# One ramp, one hold, one activation energy

A silicide layer growing between metal and silicon can be timed in two ways: heat at a constant rate $\beta$ and note the temperature $T_f$ at which the layer is complete, or hold at $T_f$ from the start and note the completion time $t_c$. Together, the two measurements fix the activation energy.

## Derivation

Let diffusion through the layer control growth, so that the thickness $x$ obeys

$$\frac{d(x^2)}{dt}=K(T),\qquad K=K_0e^{-E/k_BT},$$

with prefactor $K_0$, activation energy $E$ and $T$ in kelvin. For final thickness $L$, the hold gives $L^2=K(T_f)\,t_c$. The ramp gives $L^2=\beta^{-1}\int^{T_f}K\,dT$, where the cold start contributes almost nothing.

To evaluate the integral, note that

$$\frac{d}{dT}\left(k_BT^2K\right)=(E+2k_BT)\,K.$$

Since $k_BT\ll E$, the bracket varies slowly and can be taken at $T_f$, where most of the growth happens. Equating the two expressions for $L^2$ gives

$$\boxed{\,t_c\approx\frac{k_BT_f^2}{\beta\,(E+2k_BT_f)}\,}$$

Both $L$ and $K_0$ have cancelled; they act only through $T_f$.

## Test

The curves come from a growth model with parameters close to those of CoSi and $E=1.98$ eV. Unlike the derivation, the model also includes a reaction step at the interface.

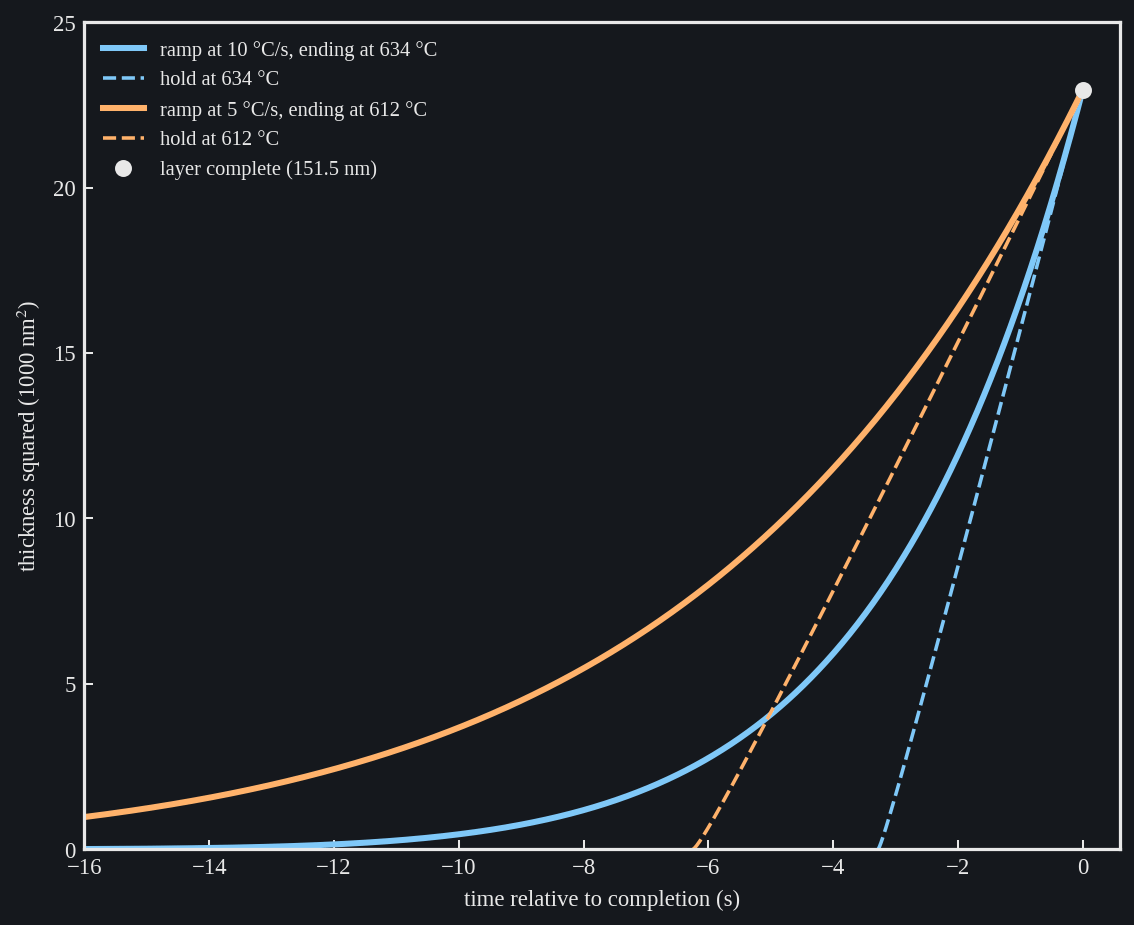

For the blue pair, $T_f=907.5$ K and $\beta=10$ K/s, so the formula predicts $t_c\approx3.3$ s. For the orange pair, $T_f=885$ K and $\beta=5$ K/s give $6.3$ s. Each hold time is the horizontal distance from the foot of a dashed curve to the white point. Both feet lie within 0.1 s of the prediction.

Now run the argument backwards, as an experimenter would:

$$E\approx\frac{k_BT_f^2}{\beta t_c}-2k_BT_f .$$

Put your own reading of the orange foot into this expression. You should recover about 2.0 eV, and a reading error of 0.1 s moves the answer by only about 0.03 eV.

The slight bend at the foot of each dashed curve shows what the derivation left out. While the layer is thin, the interface reaction limits growth, and $x^2$ does not yet rise linearly. This step takes about 8% of either hold time and has a similar activation energy, 2.18 eV, so it barely disturbs the result.

The white point offers a further shortcut. Growth rate here depends only on thickness and temperature, so each ramp shares its final slope with its hold. Because the hold is nearly straight, the tangent to a solid curve at completion, extended down to zero, estimates $t_c$ from the ramp alone.

Cost: the run behind this took 0.14 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
